\section*{The magic echo: reversing the sign of the dipolar Hamiltonian}

A strong resonant radio-frequency (rf) field, applied for a time $T$ between two $90^\circ$ pulses of opposite phase, both in phase quadrature with that field, makes a rigid system of like spins evolve as if its dipolar Hamiltonian had been multiplied by $-1/2$. If the field turns the spins through a whole number of revolutions, this burst undoes a free evolution of duration $T/2$, and the lost signal returns as the magic echo. We derive this result for any finite number of spins, bound its error at finite rf strength, and show how switching the rf phase removes the leading part of that error.

\subsection*{Premises and conventions}

Hamiltonians are divided by $\hbar$ and are thus angular frequencies. A constant Hamiltonian $H$ has the propagator $U=e^{-iHt}$, and the density operator evolves as $\rho\to U\rho U^\dagger$. In a product of propagators the rightmost factor acts first. The dimensionless spin operator of nucleus $j$ is $\mathbf I_j$, and $I_a=\sum_j\mathbf a\cdot\mathbf I_j$ is the component of the total spin along a unit vector $\mathbf a$. The model has four premises.

\begin{enumerate}
\item There are $N$ identical nuclei of spin $1/2$ and gyromagnetic ratio $\gamma>0$ at fixed positions. They share one Larmor frequency $\omega_0=\gamma B_0$ in a static field along $z$. They interact with the applied fields and with each other through the dipolar coupling, and with nothing else.
\item We work in the high-field limit, in which $\omega_0$ is large compared with the couplings and the rf strength. We take this to mean that the dipolar coupling is replaced by its secular part, the part that commutes with $I_z$, and the rf field by the component that rotates with the spins.
\item The rf field is uniform over the sample. Its phase can be switched instantaneously, and the $90^\circ$ pulses are instantaneous rotations.
\item The initial state is thermal equilibrium at temperature $\Theta$, taken to first order in the Zeeman energy: $\rho\propto 1+(\hbar\omega_0/k_B\Theta)\,I_z$.
\end{enumerate}

For any unit vector $\mathbf a$ define
\begin{equation}
H_{aa}=\sum_{j<k}d_{jk}\left[3(\mathbf a\cdot\mathbf I_j)(\mathbf a\cdot\mathbf I_k)-\mathbf I_j\cdot\mathbf I_k\right].
\label{eq:Haa}
\end{equation}
The coupling constants are the same for every $\mathbf a$. In SI units they are
\begin{equation}
d_{jk}=b_{jk}\,\frac{1-3\cos^2\vartheta_{jk}}{2},\qquad
b_{jk}=\frac{\mu_0}{4\pi}\,\frac{\gamma^2\hbar}{r_{jk}^3},
\label{eq:d}
\end{equation}
where $r_{jk}$ is the distance between the two nuclei and $\vartheta_{jk}$ is the angle between the line joining them and $z$. The secular dipolar Hamiltonian is $H_{zz}$. In the frame that rotates with the rf field at frequency $\omega_{\mathrm{rf}}$, the Hamiltonian is
\begin{equation}
H=\Delta\,I_z+s\,\omega_1I_x+H_{zz}.
\label{eq:H}
\end{equation}
Here $\Delta=\omega_{\mathrm{rf}}-\omega_0$ is the offset and $\omega_1=\gamma B_1>0$, with $B_1$ the amplitude of the co-rotating field. The sign $s=\pm1$ labels the rf phases $\pm x$, which are defined by the sign of this term in the Hamiltonian.

The norm $\|X\|$ of an operator is its largest singular value. It is unchanged by multiplication with a unitary operator, and it obeys $\|XY\|\le\|X\|\,\|Y\|$, hence $\|[X,Y]\|\le2\|X\|\,\|Y\|$. We measure the strength of the coupling by
\begin{equation}
\omega_d=\|H_{zz}\|,
\label{eq:wd}
\end{equation}
the largest absolute eigenvalue of $H_{zz}$.

\subsection*{Two properties of the dipolar operators}

The operator $e^{-i\varphi I_n}$ rotates every spin through the angle $\varphi$ about $\mathbf n$ in the right-handed sense. It turns $\mathbf a\cdot\mathbf I_j$ into $\mathbf a'\cdot\mathbf I_j$, where $\mathbf a'$ is the rotated vector, and it leaves the scalar product $\mathbf I_j\cdot\mathbf I_k$ unchanged. Therefore
\begin{equation}
e^{-i\varphi I_n}\,H_{aa}\,e^{i\varphi I_n}=H_{a'a'}.
\label{eq:rot}
\end{equation}
All the operators $H_{aa}$ thus have the same spectrum and the same norm $\omega_d$. Since $H_{aa}$ is quadratic in $\mathbf a$, it is unchanged by $\mathbf a\to-\mathbf a$. A $180^\circ$ pulse about a transverse axis consequently leaves $H_{zz}$ as it is and does not reverse the dipolar evolution.

The second property is a sum rule. If $\mathbf a$ runs over three orthonormal vectors, the products $(\mathbf a\cdot\mathbf I_j)(\mathbf a\cdot\mathbf I_k)$ add up to $\mathbf I_j\cdot\mathbf I_k$. The three brackets in \eqref{eq:Haa} then add up to $3\,\mathbf I_j\cdot\mathbf I_k-3\,\mathbf I_j\cdot\mathbf I_k=0$ for each pair, so that
\begin{equation}
H_{xx}+H_{yy}+H_{zz}=0,
\label{eq:sum}
\end{equation}
and likewise for any other orthonormal triad. Both properties hold pair by pair, and so they hold for every $N$ and every set of couplings.

\subsection*{The secular coupling in a tilted field}

Take $s=+1$. The first two terms of \eqref{eq:H} combine into $\omega_eI_n$, with
\begin{equation}
\omega_e=\sqrt{\Delta^2+\omega_1^2},\qquad
\mathbf n=(\sin\theta,\,0,\,\cos\theta),\qquad
\cos\theta=\frac{\Delta}{\omega_e}.
\end{equation}
The effective field is tilted from $z$ by the angle $\theta$. With $\mathbf m=(\cos\theta,0,-\sin\theta)$, the vectors $\mathbf m,\mathbf y,\mathbf n$ form a right-handed triad, and $\mathbf z=\mathbf n\cos\theta-\mathbf m\sin\theta$.

Write the propagator as $e^{-i\omega_etI_n}\,\tilde U(t)$. Inserting this into the Schr\"odinger equation shows that $\tilde U$ is generated by $e^{i\omega_etI_n}H_{zz}e^{-i\omega_etI_n}$. By \eqref{eq:rot} this operator is $H_{aa}$, with $\mathbf a$ the vector $\mathbf z$ rotated through $-\omega_et$ about $\mathbf n$:
\begin{equation}
\mathbf a(t)=\mathbf n\cos\theta-\sin\theta\,(\mathbf m\cos\omega_et-\mathbf y\sin\omega_et).
\end{equation}
The secular part with respect to the effective field is the average of $H_{aa}$ over one period $2\pi/\omega_e$, because the averaging removes the matrix elements between different eigenvalues of $I_n$ and keeps the others. Over one period $\cos\omega_et$, $\sin\omega_et$ and their product average to zero, while their squares average to $1/2$. The cross terms between $\mathbf n$, $\mathbf m$ and $\mathbf y$ therefore drop out. The remaining weights, $\cos^2\theta$ and twice $\frac12\sin^2\theta$, add up to one, so the term $\mathbf I_j\cdot\mathbf I_k$ is shared correctly among them:
\begin{equation}
\overline{H_{aa}}=\cos^2\theta\,H_{nn}+\tfrac12\sin^2\theta\,(H_{mm}+H_{yy}).
\end{equation}
The sum rule gives $H_{mm}+H_{yy}=-H_{nn}$, and hence
\begin{equation}
\overline{H_{aa}}=P_2(\cos\theta)\,H_{nn},\qquad
P_2(\cos\theta)=\frac{3\cos^2\theta-1}{2}.
\label{eq:P2}
\end{equation}
The secular coupling keeps its form, now referred to the axis of the effective field, and all couplings are scaled by one common factor.

The same average accounts for \eqref{eq:d}. The full coupling of a pair is $-b_{jk}$ times the bracket in \eqref{eq:Haa}, with $\mathbf a$ along the internuclear line. Averaging it about $z$ turns $\mathbf a$ into $\mathbf z$ and supplies the factor $P_2(\cos\vartheta_{jk})$, so that $d_{jk}=-b_{jk}P_2(\cos\vartheta_{jk})$.

The factor in \eqref{eq:P2} vanishes at $\cos^2\theta=1/3$, that is at $\theta=54.7^\circ$ and its supplement, and is negative between these angles. Its minimum is $-1/2$, at $\theta=90^\circ$. On resonance, therefore, $H_{zz}$ averages to $-\frac12H_{xx}$. From here on we set $\Delta=0$.

\subsection*{The burst between two pulses}

The operator $-\frac12H_{xx}$ has the reversed sign, but it refers to the axis $x$, whereas the free evolution refers to $z$. Two pulses bring the axes into agreement. Let
\begin{equation}
P=e^{-i\pi I_y/2}
\end{equation}
be a $90^\circ$ pulse about $y$, so that $P^\dagger$ is a $90^\circ$ pulse about $-y$. Conjugation with $P^\dagger$ carries $\mathbf x$ into $\mathbf z$ and $\mathbf z$ into $-\mathbf x$, which gives $P^\dagger I_xP=I_z$ and $P^\dagger H_{zz}P=H_{xx}$. The sequence of the pulse $P$, an rf burst of duration $t$ and the pulse $P^\dagger$ has the propagator
\begin{equation}
Q_s(t)=P^\dagger e^{-i(s\omega_1I_x+H_{zz})t}P=e^{-iK_st},\qquad
K_s=s\omega_1I_z+H_{xx}.
\label{eq:Q}
\end{equation}
To split $H_{xx}$, write it as $\frac12(H_{xx}+H_{yy})+\frac12(H_{xx}-H_{yy})$. By \eqref{eq:sum} the first part is $-\frac12H_{zz}$. In the second part the scalar products cancel, and with $I_{j\pm}=I_{jx}\pm iI_{jy}$ we have $I_{jx}I_{kx}-I_{jy}I_{ky}=\frac12(I_{j+}I_{k+}+I_{j-}I_{k-})$. Thus
\begin{equation}
K_s=s\omega_1I_z+D+V,\qquad D=-\tfrac12H_{zz},
\label{eq:K}
\end{equation}
where
\begin{equation}
V=\tfrac12(H_{xx}-H_{yy})=V_++V_-,\qquad
V_\pm=\tfrac34\sum_{j<k}d_{jk}\,I_{j\pm}I_{k\pm}.
\label{eq:V}
\end{equation}
The operator $V_+$ raises two spins and $V_-=V_+^\dagger$ lowers two, so that
\begin{equation}
[I_z,D]=0,\qquad [I_z,V_\pm]=\pm2V_\pm.
\label{eq:comm}
\end{equation}
The term $D$ is the reversed Hamiltonian that we want. The term $V$ connects states whose energies in the rf field differ by $2\omega_1$. We show next that its effect on the propagator vanishes as $\omega_1$ grows.

\subsection*{A bound on the effect of the nonsecular term}

We remove $V$ by a unitary transformation $e^S$, with the anti-Hermitian generator
\begin{equation}
S=\frac{s}{2\omega_1}\,(V_+-V_-).
\label{eq:S}
\end{equation}
It is chosen so that, by \eqref{eq:comm}, $[S,s\omega_1I_z]=-V$. For any operator $X$ write $X(u)=e^{uS}Xe^{-uS}$, whose derivative with respect to $u$ is $[S,X](u)$. Integrating this derivative from $0$ to $1$ for $X=s\omega_1I_z$ and for $X=D$ gives
\begin{equation}
e^SK_se^{-S}=s\omega_1I_z-\int_0^1V(u)\,du+D+\int_0^1[S,D](u)\,du+V(1).
\end{equation}
Integration by parts gives $V(1)-\int_0^1V(u)\,du=\int_0^1u\,[S,V](u)\,du$. Therefore
\begin{equation}
e^SK_se^{-S}=s\omega_1I_z+D+R,\qquad
R=\int_0^1\bigl([S,D]+u\,[S,V]\bigr)(u)\,du.
\label{eq:R}
\end{equation}
No term has been dropped, and the remainder $R$ is Hermitian because all the other terms are.

Now we estimate the norms. By definition $\|D\|=\omega_d/2$. The first form of $V$ in \eqref{eq:V} and the triangle inequality give $\|V\|\le\omega_d$. By \eqref{eq:comm}, a rotation through $\pi/4$ about $z$ multiplies $V_\pm$ by $\mp i$ and so turns $V$ into $-i(V_+-V_-)$. Hence $V_+-V_-$ has the same norm as $V$, and $\|S\|\le\omega_d/2\omega_1$. The conjugation with $e^{uS}$ preserves norms, and $u$ integrates to $1/2$, so
\begin{equation}
\|R\|\le2\|S\|\,\|D\|+\|S\|\,\|V\|\le\frac{\omega_d^2}{\omega_1}.
\label{eq:Rbound}
\end{equation}
The residual term in the Hamiltonian is thus at most $\omega_d^2/\omega_1$ in norm.

To pass from Hamiltonians to propagators, let $X$ and $Y$ be Hermitian. Differentiating $e^{-iX(t-t')}e^{-iYt'}$ with respect to $t'$ and integrating from $0$ to $t$ yields
\begin{equation}
e^{-iXt}-e^{-iYt}=-i\int_0^te^{-iX(t-t')}(X-Y)\,e^{-iYt'}\,dt',
\end{equation}
so that for $t\ge0$
\begin{equation}
\|e^{-iXt}-e^{-iYt}\|\le t\,\|X-Y\|.
\label{eq:duh}
\end{equation}
A special case is $\|e^{\pm S}-1\|\le\|S\|$. According to \eqref{eq:R},
\begin{equation}
Q_s(t)=e^{-S}\,e^{-i(s\omega_1I_z+D+R)t}\,e^{S}.
\end{equation}
Replacing each of the two outer factors by $1$ changes this product by at most $\|S\|$, and omitting $R$ changes it by at most $t\|R\|$. What is left factorises, because $I_z$ commutes with $D$. We arrive at
\begin{equation}
\left\|Q_s(t)-e^{-is\omega_1tI_z}\,e^{+iH_{zz}t/2}\right\|\le\frac{\omega_d}{\omega_1}\,(1+\omega_dt).
\label{eq:bound}
\end{equation}
At fixed $t$ the right side tends to zero as $\omega_1\to\infty$. In this limit the burst and its two pulses act as a rotation about $z$ combined with dipolar evolution that runs backwards at half speed.

\subsection*{The echo}

A preparation pulse $P$ turns the term $I_z$ of the equilibrium state into $I_x$. The part of $\rho$ proportional to the unit operator does not evolve and carries no magnetisation. After a further evolution $U$, the magnetisation along $x$, relative to its initial value, is
\begin{equation}
A=\frac{\operatorname{Tr}(I_x\,UI_xU^\dagger)}{\operatorname{Tr}I_x^2}.
\label{eq:A}
\end{equation}
For free evolution, $U=e^{-iH_{zz}t}$, this is the free induction decay, which we call $G(t)$. It has $G(0)=1$, and the cyclic property of the trace gives $G(-t)=G(t)$.

The echo sequence consists of free evolution for a time $\tau_1$, the pulse $P$, a burst of duration $T$ with phase $+x$, the pulse $P^\dagger$, and free evolution for a time $\tau_2$:
\begin{equation}
U=e^{-iH_{zz}\tau_2}\,Q_+(T)\,e^{-iH_{zz}\tau_1}.
\label{eq:U}
\end{equation}
The rotation $e^{-i\omega_1TI_z}$ in \eqref{eq:bound} commutes with $H_{zz}$ and would turn the final magnetisation through the angle $\omega_1T$ about $z$. We remove it by choosing a whole number $n$ of revolutions,
\begin{equation}
\omega_1T=2\pi n.
\label{eq:n}
\end{equation}
Each eigenvalue of $I_z$ differs from $N/2$ by an integer, so the rotation is then the number $(-1)^{nN}$, which cancels in $U\rho U^\dagger$. The three dipolar exponentials commute and their exponents add. The free propagators are unitary and leave the norm of the error unchanged. This gives the main result,
\begin{equation}
U=(-1)^{nN}\left[e^{-iH_{zz}(\tau_1+\tau_2-T/2)}+E\right],\qquad
\varepsilon\equiv\|E\|\le\frac{\omega_d}{\omega_1}\,(1+\omega_dT).
\label{eq:main}
\end{equation}
The dipolar evolution cancels when
\begin{equation}
\tau_1+\tau_2=\frac T2.
\label{eq:echo}
\end{equation}
A burst of length $T$ thus undoes a free evolution of total length $T/2$, however that time is divided between the periods before and after the burst. For $T\ge2\tau_1$ the echo occurs at $\tau_2=T/2-\tau_1$, which is a time $3T/2$ after the preparation pulse. Since \eqref{eq:main} concerns the propagator itself, any initial state is restored at that moment, within the stated error.

To bound the error of the signal, use the Frobenius norm $\|X\|_F=(\operatorname{Tr}X^\dagger X)^{1/2}$, which obeys $\|XY\|_F\le\|X\|\,\|Y\|_F$ and $\|YX\|_F\le\|X\|\,\|Y\|_F$. Let $U_0$ be the exponential in \eqref{eq:main}. Replacing $U$ by $(-1)^{nN}U_0$ first on the left of $I_x$ and then on its right gives
\begin{equation}
\|UI_xU^\dagger-U_0I_xU_0^\dagger\|_F\le2\varepsilon\,\|I_x\|_F.
\label{eq:frob}
\end{equation}
The Cauchy--Schwarz inequality, applied to the trace in \eqref{eq:A}, then yields
\begin{equation}
\left|A-G(\tau_1+\tau_2-T/2)\right|\le2\varepsilon.
\end{equation}
As a function of $\tau_2$, the echo therefore reproduces the free induction decay on both sides of its centre. At the centre, where $U_0=1$, the bound can be sharpened. Expanding the square gives $\|UI_xU^\dagger-I_x\|_F^2=2(1-A)\|I_x\|_F^2$, and with \eqref{eq:frob}
\begin{equation}
0\le1-A\le2\varepsilon^2.
\label{eq:top}
\end{equation}
The loss of echo height is of second order in the error of the propagator.

\subsection*{The leading residual term}

To find the form of the residual term, consider one revolution, of duration $t_c=2\pi/\omega_1$. In the interaction picture with respect to $s\omega_1I_z$, equations \eqref{eq:K} and \eqref{eq:comm} give the Hamiltonian
\begin{equation}
\tilde H(t)=D+e^{2is\omega_1t}\,V_++e^{-2is\omega_1t}\,V_-.
\end{equation}
This is a rotated copy of $H_{xx}$ and has the norm $\omega_d$. The Magnus expansion writes its propagator over the time $t_c$ as $\exp[-it_c(\bar H^{(0)}+\bar H^{(1)}+\dots)]$, where $\bar H^{(k)}$ is of order $\omega_d(\omega_dt_c)^k$. The expansion converges if $\int_0^{t_c}\|\tilde H\|\,dt<\pi$, which here means $\omega_1>2\omega_d$. Its first term is the time average, $\bar H^{(0)}=D$, and the next is
\begin{equation}
\bar H^{(1)}=-\frac{i}{2t_c}\int_0^{t_c}dt_2\int_0^{t_2}dt_1\,[\tilde H(t_2),\tilde H(t_1)].
\end{equation}
With the abbreviation $\omega=s\omega_1$, the commutator is
\begin{equation}
\begin{split}
[\tilde H(t_2),\tilde H(t_1)]={}&[D,V_+]\left(e^{2i\omega t_1}-e^{2i\omega t_2}\right)
+[D,V_-]\left(e^{-2i\omega t_1}-e^{-2i\omega t_2}\right)\\
&+[V_+,V_-]\;2i\sin\bigl(2\omega(t_2-t_1)\bigr).
\end{split}
\end{equation}
Because $e^{2i\omega t_c}=1$, the double integral of $e^{2i\omega t_1}$ is $it_c/2\omega$ and that of $e^{2i\omega t_2}$ is $-it_c/2\omega$. The first bracket thus contributes $it_c/\omega$, and the second, its complex conjugate, contributes $-it_c/\omega$. The inner integral of the last coefficient is $i(1-\cos2\omega t_2)/\omega$, whose integral over $t_2$ is $it_c/\omega$. Collecting the three terms,
\begin{equation}
\bar H^{(1)}=\frac{s\,C}{\omega_1},\qquad
C=\tfrac12\bigl([V_+,V_-]+[D,V_+-V_-]\bigr).
\label{eq:C}
\end{equation}
Operators of two pairs commute unless the pairs share a spin. Hence $C$ consists of terms that involve at most three spins, with coefficients proportional to products $d_{jk}d_{jl}$.

For a single pair with coupling $d$, this term can be compared with a solution in closed form. The operator $H_{zz}$ has the eigenvalue $d/2$ on both $|{\uparrow\uparrow}\rangle$ and $|{\downarrow\downarrow}\rangle$, the eigenvalue $-d$ on the remaining triplet state, and $0$ on the singlet. The operators $V_\pm$ connect the first two states and annihilate the last two. It follows that $[D,V_\pm]=0$ and $[V_+,V_-]=\frac{9}{16}d^2I_z$, so that $C=\frac{9}{32}d^2I_z$. On the states $|{\uparrow\uparrow}\rangle$ and $|{\downarrow\downarrow}\rangle$, equation \eqref{eq:K} reads
\begin{equation}
K_+=\begin{pmatrix}\omega_1-d/4&3d/4\\[2pt]3d/4&-\omega_1-d/4\end{pmatrix},
\end{equation}
with the eigenvalues
\begin{equation}
-\frac d4\pm\sqrt{\omega_1^2+\frac{9d^2}{16}}
=-\frac d4\pm\left(\omega_1+\frac{9d^2}{32\,\omega_1}+\dots\right).
\end{equation}
The term $-d/4$ is the free energy level $d/2$ multiplied by $-1/2$, and the shift $9d^2/32\omega_1$ agrees with \eqref{eq:C}. For a burst of constant phase, a residual term of the order given in \eqref{eq:Rbound} is therefore present even for two spins.

\subsection*{Cancelling the leading term by phase alternation}

The wanted term $D$ does not depend on the rf phase, whereas $\bar H^{(1)}$ changes sign with $s$. Let $n$ be even, and switch the phase between $+x$ and $-x$ after every revolution. Since $PP^\dagger=1$, this factor can be inserted between successive revolutions. The whole burst, with one pulse at each end, then has the propagator $[Q_-(t_c)\,Q_+(t_c)]^{n/2}$, which takes the place of $Q_+(T)$ in \eqref{eq:U}. For one revolution we have found
\begin{equation}
Q_s(t_c)=(-1)^N\exp\left\{-it_c\left[D+\frac{sC}{\omega_1}+O\!\left(\frac{\omega_d^3}{\omega_1^2}\right)\right]\right\}.
\end{equation}
We combine two such factors with the Baker--Campbell--Hausdorff formula. In the sum of the two exponents the terms in $C$ cancel. The commutator of the exponents is, to leading order, proportional to $t_c^2[D,C]/\omega_1$. As $t_c=2\pi/\omega_1$, it is of order $t_c\,\omega_d^3/\omega_1^2$, the same order as the terms not written out. Hence
\begin{equation}
Q_-(t_c)\,Q_+(t_c)=\exp\left\{-2it_c\left[D+O\!\left(\frac{\omega_d^3}{\omega_1^2}\right)\right]\right\}.
\end{equation}
Raising this to the power $n/2$ replaces $2t_c$ by $T$. By \eqref{eq:duh}, the propagator of the sequence again has the form \eqref{eq:main}, now with
\begin{equation}
\varepsilon=O\!\left(\frac{\omega_d^3\,T}{\omega_1^2}\right)
\label{eq:alt}
\end{equation}
as $\omega_1\to\infty$ at fixed $T$ and fixed couplings. The echo condition \eqref{eq:echo} is unchanged. By \eqref{eq:top}, the loss of echo height is at most of order $\omega_1^{-2}$ for constant phase and at most of order $\omega_1^{-4}$ for alternating phase.

\subsection*{Range of validity}

The result \eqref{eq:main} rests on premises 1 to 3, on resonance, $\Delta=0$, and on the condition \eqref{eq:n}. The statements about the signal use premise 4 as well. The expansion leading to \eqref{eq:C} and \eqref{eq:alt} uses $\omega_1>2\omega_d$. The factor $-1/2$ and the echo time do not depend on the number of spins or on their arrangement. These enter the error bound through $\omega_d$, which obeys $\omega_d\le\sum_{j<k}|d_{jk}|$ because each pair term has the norm $|d_{jk}|$. For any finite $N$, the condition $\omega_1\gg\omega_d(1+\omega_dT)$ is sufficient for $\varepsilon\ll1$.

\subsection*{Numerical illustration: protons in a hydrogenated nitride film}

As a model of a hydrogen cluster in a silicon nitride film, take three protons and no other magnetic nuclei. The geometry and the nuclear $g$ factor are assumed parameters, so the results are those of the model. We assume $g=5.6$, with $\gamma=g\mu_N/\hbar$ and $\mu_N$ the nuclear magneton. Proton 1 lies at the origin, proton 2 at an assumed distance of $0.20$~nm from it perpendicular to the static field, and proton 3 at an assumed distance of $0.25$~nm from it along the field. Equation \eqref{eq:d} gives
\begin{equation}
\frac{d_{12}}{2\pi}=7.55~\mathrm{kHz},\qquad
\frac{d_{13}}{2\pi}=-7.73~\mathrm{kHz},\qquad
\frac{d_{23}}{2\pi}=-1.53~\mathrm{kHz}.
\end{equation}
Diagonalising the $8\times8$ matrix $H_{zz}$ yields $\omega_d/2\pi=9.84$~kHz.

We choose $\tau_1=20~\mu\mathrm s$ and $T=80~\mu\mathrm s$. When the burst begins, the signal has fallen from $1$ to $G(\tau_1)=0.041$. By \eqref{eq:echo} the echo is centred at $\tau_2=20~\mu\mathrm s$, which is $120~\mu\mathrm s$ after the preparation pulse. Without the burst and its two pulses, the signal at that time would be $G(3T/2)=0.283$.

The table lists $\varepsilon$ and the signal $A$ at the echo centre for three rf strengths, all of which satisfy $\omega_1>2\omega_d$. Both quantities are computed from the matrix exponentials of the Hamiltonian \eqref{eq:H}, without averaging. The third column is the bound in \eqref{eq:main}.

\begin{center}
\begin{tabular}{ccccccc}
\hline
 & & \multicolumn{3}{c}{constant phase} & \multicolumn{2}{c}{alternating phase}\\
$\omega_1/2\pi$ (kHz) & $n$ & bound & $\varepsilon$ & $A$ & $\varepsilon$ & $A$\\
\hline
$100$ & $8$ & $0.586$ & $0.1896$ & $0.985965$ & $0.01736$ & $0.999859$\\
$200$ & $16$ & $0.293$ & $0.0950$ & $0.996451$ & $0.00432$ & $0.999991$\\
$400$ & $32$ & $0.146$ & $0.0475$ & $0.999110$ & $0.00108$ & $0.999999$\\
\hline
\end{tabular}
\end{center}

In each row the error for constant phase lies below its bound, both echo heights satisfy \eqref{eq:top}, and alternating the phase gives the higher echo. Doubling $\omega_1$ from the second row to the third divides $\varepsilon$ by $2.00$ for constant phase and by $4.00$ for alternating phase. These ratios are close to the factors $2$ and $4$ that correspond to residual terms of order $\omega_d^2/\omega_1$ and $\omega_d^3/\omega_1^2$.

The signal $A$ of the three protons is plotted against $\tau_2$ for $\tau_1=20~\mu\mathrm s$ and $T=80~\mu\mathrm s$, both with the burst in the limit $\omega_1\to\infty$, where it is $G(\tau_1+\tau_2-T/2)$, and without the burst and its two pulses, where it is $G(\tau_1+T+\tau_2)$. The free signal of this small cluster recovers only in part over the interval shown, whereas the echo returns to the full initial height at $\tau_2=20~\mu\mathrm s$. The point marks the echo height for constant phase at $\omega_1/2\pi=100$~kHz, which already reaches $0.986$.

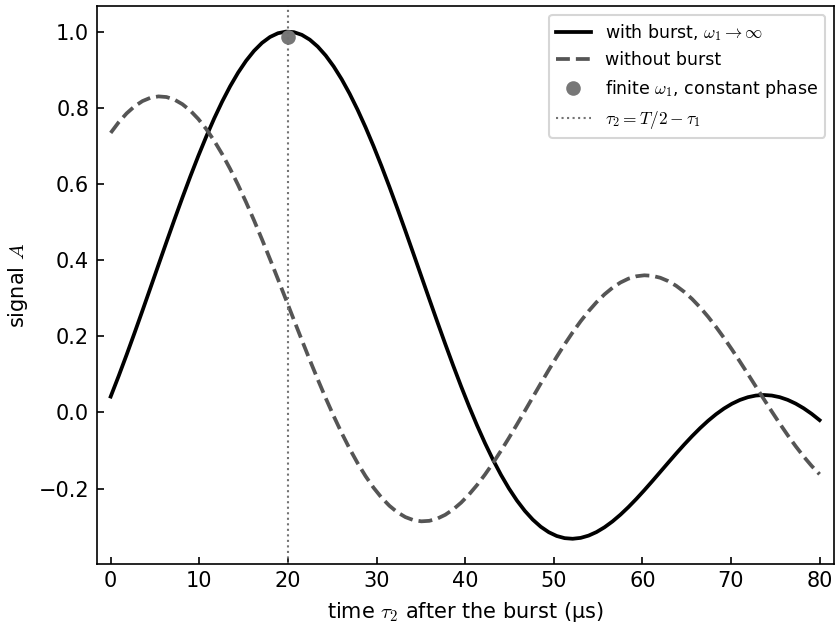

